## Platinum kick-out profile: a wrong attempt and its repair

### The wrong attempt

**Student:** My answer is marked wrong, but I contest it. A silicon power-diode wafer of thickness $d$ = 300 µm takes up platinum from both faces for $t$ = 3600 s at 900 °C. For this model wafer I assume a substitutional solubility $C_s^*$ = 10¹⁴ cm⁻³ and $D^*=D_IC_I^*/C_s^*$ = 10⁻¹⁰ cm²/s. Here $D_I$ is the self-interstitial diffusivity and $C_I^*$ the equilibrium value of their concentration $C_I$. The substitutional platinum concentration $C$ obeys

$$\operatorname{erf}\sqrt{\ln\frac{C}{C_m}}=\frac{2|x|}{d},\qquad C_m=\frac{2C_s^*\sqrt{\pi D^*t}}{d},\tag{1}$$

so $C_m$ = 7.09 × 10¹² cm⁻³. At the junction depth $z$ = 30 µm I put

$$x=z\tag{2}$$

and get $C$ = 7.32 × 10¹² cm⁻³. With an assumed capture coefficient $\kappa$ = 10⁻⁷ cm³/s, the carrier lifetime $\tau=1/(\kappa C)$ is 1.37 µs.

### The symptom

**Lecturer:** Your profile has its minimum at the face, diverges at $z=d/2$, and has no solution beyond, because erf cannot exceed one. Yet identical faces require symmetry about the mid-plane.

### The faulty line

**Student:** But shifting the origin still solves the diffusion equation!

**Lecturer:** It moves the boundary conditions, though. Line (2) is the fault: $x$ starts at the mid-plane, so $x=z-d/2$.

### The mended derivation

**Student:** Show me where that origin enters.

**Lecturer:** Take kick-out, $\mathrm{Pt}_i\rightleftharpoons\mathrm{Pt}_s+I$, as the sole reaction, in local equilibrium. Assume interstitial platinum at its equilibrium concentration throughout, constant $D_I$, and the faces as the sole self-interstitial sinks, held at $C_I^*$. Mass action gives $CC_I=C_s^*C_I^*$. Each atom turning substitutional creates one self-interstitial:

$$\partial_tC_I=D_I\,\partial_x^2C_I+\partial_tC.$$

Assuming $C_I\ll C$, drop the left side:

$$\partial_tC=-D^*C_s^{*2}\,\partial_x^2(1/C).$$

Separating with $C=C_m(t)/w(x)$ and a constant $k$ gives

$$C_m\dot C_m=kD^*C_s^{*2},\qquad ww''=-k.$$

The origin enters now: we impose $w(0)=1$ and $w'(0)=0$, and symmetry puts that zero slope at the mid-plane. Then $w'^2=-2k\ln w$, and substituting $w=e^{-s^2}$ yields

$$\operatorname{erf}s=\sqrt{2k/\pi}\,|x|.$$

At the faces $w=C_m/C_s^*$, which we replace by zero on the premise $C_m\ll C_s^*$; here the ratio is 0.0709. Thus $s\to\infty$ at $|x|=d/2$, fixing $k=2\pi/d^2$. Integrating from $C_m(0)=0$ gives (1), which in terms of depth is the U-shaped profile

$$\boxed{\operatorname{erf}\sqrt{\ln(C/C_m)}=\left|1-\frac{2z}{d}\right|.}$$

**Student:** Yours diverges too, at the faces.

**Lecturer:** That follows from setting $w=0$ there. The formula exceeds $C_s^*$ within

$$\delta=\frac d2\operatorname{erfc}\sqrt{\ln(C_s^*/C_m)}$$

of each face, here 3.21 µm. We apply it to the interior, at distances large compared with $\delta$.

### The size of the error

**Student:** How much does the slip cost in this model?

**Lecturer:** Compare the two profiles:

| Depth (µm) | Wrong $C/C_m$ | Mended $C/C_m$ |
|---|---|---|
| 30 | 1.03 | 2.27 |
| 75 | 1.26 | 1.26 |
| 135 | 3.87 | 1.01 |

They cross at $z=d/4$, so a check there would miss the slip. At the junction the lifetime is 0.620 µs; yours is too long by a factor of 2.20. At 135 µm yours is too short by a factor of 3.84.

Set against the mended profile, yours is its mirror image about $z=d/4$: too low nearer the face, too high nearer the mid-plane. The plot shows $C/C_m$ for both across the front half of the wafer, with $d$ = 300 µm and $t$ = 3600 s, leaving out about $\delta$ at each end, where one or the other formula exceeds $C_s^*$. The mended concentration falls to $C_m$ at the mid-plane, just where yours diverges.

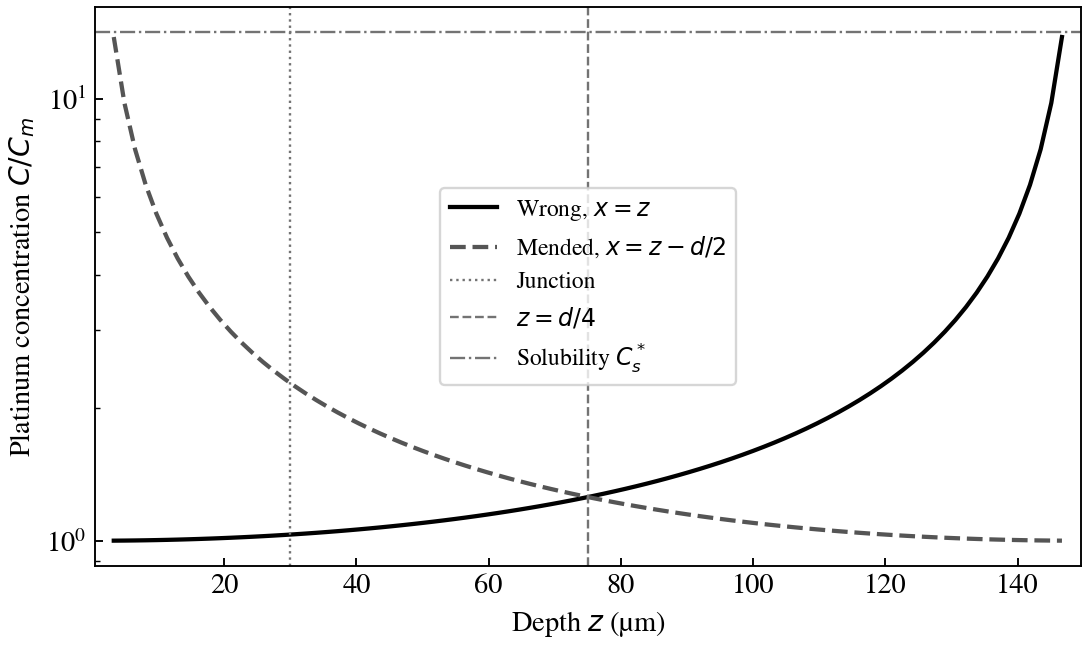

